Moisture window for oxidising one metal beside another

Student: I have two metals in one furnace at 700 K, and I want B oxidised and A left metallic. Steam attacks metals. Why should adding steam to hydrogen treat the two differently?

Lecturer: Because the ratio of steam to hydrogen sets an oxygen potential, and each metal has its own threshold. Let us take the smallest model. A stands in the place of copper and B in the place of titanium, but both are model metals with assumed energies, so the numbers will be the model's.

Take one block of each metal, sized so that it binds one mole of O₂ when it turns into its oxide. Let gA and gB be the standard Gibbs energies of these oxidations at temperature T, per mole of O₂, with O₂ at the standard pressure p⁰ = 100 kPa. I assume gA = −240 kJ/mol and gB = −900 kJ/mol. The more negative value belongs to the more stable oxide.

Student: What else are you assuming?

Lecturer: Equilibrium, ideal gases, and pure solids whose Gibbs energies do not depend on the gas pressure. Each metal has one oxide, and nothing dissolves in anything else. For now, A and B form no mixed compound.

Define μ = RT ln(pO₂/p⁰). Taking one mole of O₂ from the gas changes the Gibbs energy of the gas by −μ, measured from O₂ at p⁰. The model then has four states, and the stable one has the lowest potential Ω:

both metallic: Ω = 0
A oxidised alone: Ω = gA − μ
B oxidised alone: Ω = gB − μ
both oxidised: Ω = gA + gB − 2μ

Student: Four states look too few. A block could be half oxidised.

Lecturer: Then its Ω is a weighted average of the values at the two ends, because the solids are separate pure phases. An average cannot lie below the lowest value it contains, so the four states suffice.

Now ask when "B oxidised alone" wins. It beats "both metallic" if μ > gB. It beats "both oxidised" if μ < gA. It beats "A oxidised alone" because gB < gA. Hence

gB < RT ln(pO₂/p⁰) < gA.

Student: That is a window in oxygen pressure. I set moisture.

Lecturer: The gas reaction connects them: 2H₂ + O₂ → 2H₂O, with standard Gibbs energy gH per mole of O₂. Write r = pH₂O/pH₂. At equilibrium the Gibbs energy change of the reaction vanishes:

gH + 2RT ln r − RT ln(pO₂/p⁰) = 0.

So μ = gH + 2RT ln r. Insert this into the window:

(gB − gH)/(2RT) < ln r < (gA − gH)/(2RT).

Subtracting the ends gives the width

Δ ln r = (gA − gB)/(2RT).

Student: The energies are per mole of O₂, and so is μ. Where does the 2 come from?

Lecturer: From the two moles of steam that one mole of O₂ makes. Changing ln r by one changes ln(pO₂/p⁰) by two, so the window is half as wide in ln r as in ln(pO₂/p⁰). The energy gH shifts both ends equally and drops out of the width.

Student: Put numbers in.

Lecturer: I assume gH = −420 kJ/mol for the model gas. With RT = 5.82 kJ/mol, the limits are

lower: ln r = −41.2, or r = 1.23 × 10⁻¹⁸
upper: ln r = 15.5, or r = 5.20 × 10⁶

The width is 56.7 in ln r, which is 24.6 powers of ten in r.

Equal pressures of steam and hydrogen, r = 1, lie inside. There μ = gH, and the four potentials in kJ/mol are:

both metallic: 0
A oxidised alone: 180
B oxidised alone: −480
both oxidised: −300

The third is the lowest, as the window requires.

The lowest line changes twice as the gas gets wetter, from "both metallic" to "B oxidised alone" at the lower limit and then to "both oxidised" at the upper one. The plot shows the four potentials Ω against ln r, with T = 700 K, gA = −240 kJ/mol, gB = −900 kJ/mol and gH = −420 kJ/mol held fixed.

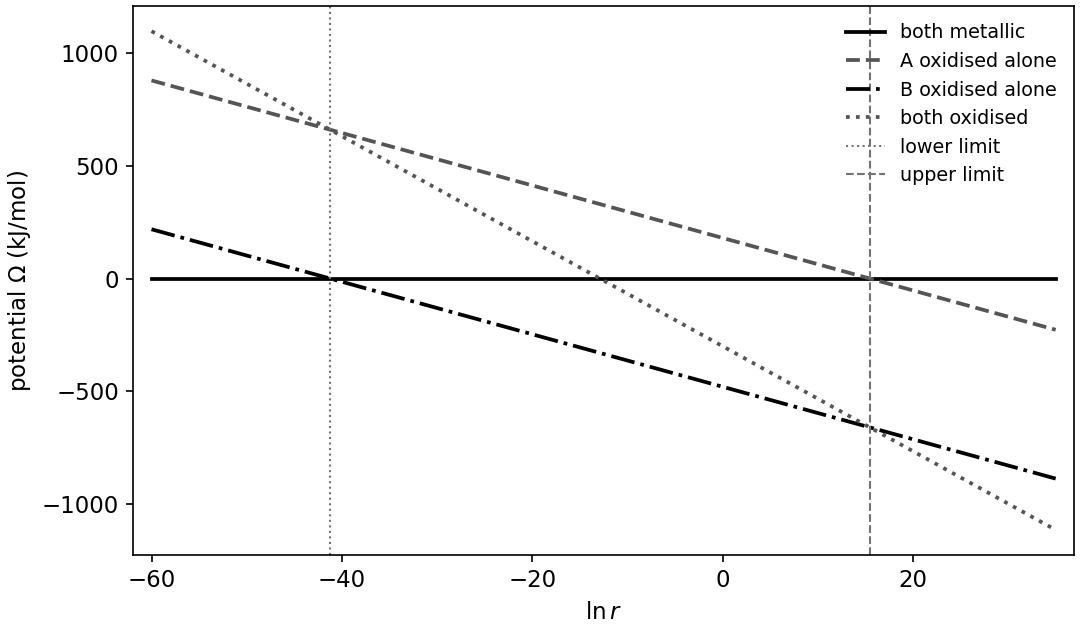

Student: I object to the oxygen. At r = 1, how much of it is there?

Lecturer: pO₂/p⁰ = exp(gH/RT) = 4.57 × 10⁻³². In 1 m³ of gas that is a mean of 4.73 × 10⁻⁷ molecules of O₂.

Student: Less than one molecule! How can that oxidise a block of metal?

Lecturer: It need not. Subtract the gas reaction from the oxidation of B:

B block + 2H₂O → B oxide + 2H₂.

Its Gibbs energy change is gB − gH − 2RT ln r. It is negative when ln r > (gB − gH)/(2RT), which is the same lower limit. The steam supplies the oxygen, and μ = gH + 2RT ln r is the potential at which it does so. The same subtraction for A returns the upper limit. The total pressure cancels too, because two moles of gas are consumed and two are formed.

Student: Which ratio keeps me farthest from both limits?

Lecturer: The driving force for oxidising B is μ − gB, and the margin protecting A is gA − μ. Their sum is fixed at gA − gB, so the smaller one is largest when they are equal. That gives

ln r = (gA + gB − 2gH)/(4RT),

or r = 2.53 × 10⁻⁶ here, with a margin of 330 kJ/mol on each side.

Student: You excluded mixed compounds. Does that matter, or is it a formality?

Lecturer: Let the model answer. Allow one metallic compound made from the two metal blocks, with a Gibbs energy lower by u than that of the separate metals. Allow one mixed oxide made from the two oxide blocks, lower by w than the separate oxides. Both u and w are positive. Two states change:

both metallic: Ω = −u
both oxidised: Ω = gA + gB − w − 2μ

Partial conversion again gives averages. Comparing "B oxidised alone" with these two states gives

gB + u < μ < gA − w.

The metallic compound holds B back from oxidation, so the lower limit rises. The mixed oxide draws A into oxidation, so the upper limit falls. The width becomes

Δ ln r = (gA − gB − u − w)/(2RT),

and the window closes when u + w reaches gA − gB. With assumed values u = 40 kJ/mol and w = 60 kJ/mol, the width drops from 56.7 to 48.1.

Student: So the simple formula would promise me moisture at which A is lost.

Lecturer: Yes, for μ between gA − w and gA. In that strip the separate oxide of A is unstable, yet the mixed oxide forms.

Student: One last complaint. You solved one block of each. My films have unequal thicknesses.

Lecturer: Take NA blocks of A and NB of B without mixed compounds, and let fractions a and b be oxidised. Then

Ω = NA a (gA − μ) + NB b (gB − μ).

The signs of the two brackets decide whether a and b are 0 or 1. The positive numbers NA and NB do not alter those signs, so the general window is the one from the four states.

If a metal has several oxides, it is stable against each of them while μ lies below that oxide's g, counted from the metal per mole of O₂. The lowest of these values is therefore the one to use for gA or gB. With that choice, and with no mixed compound, the width remains (gA − gB)/(2RT).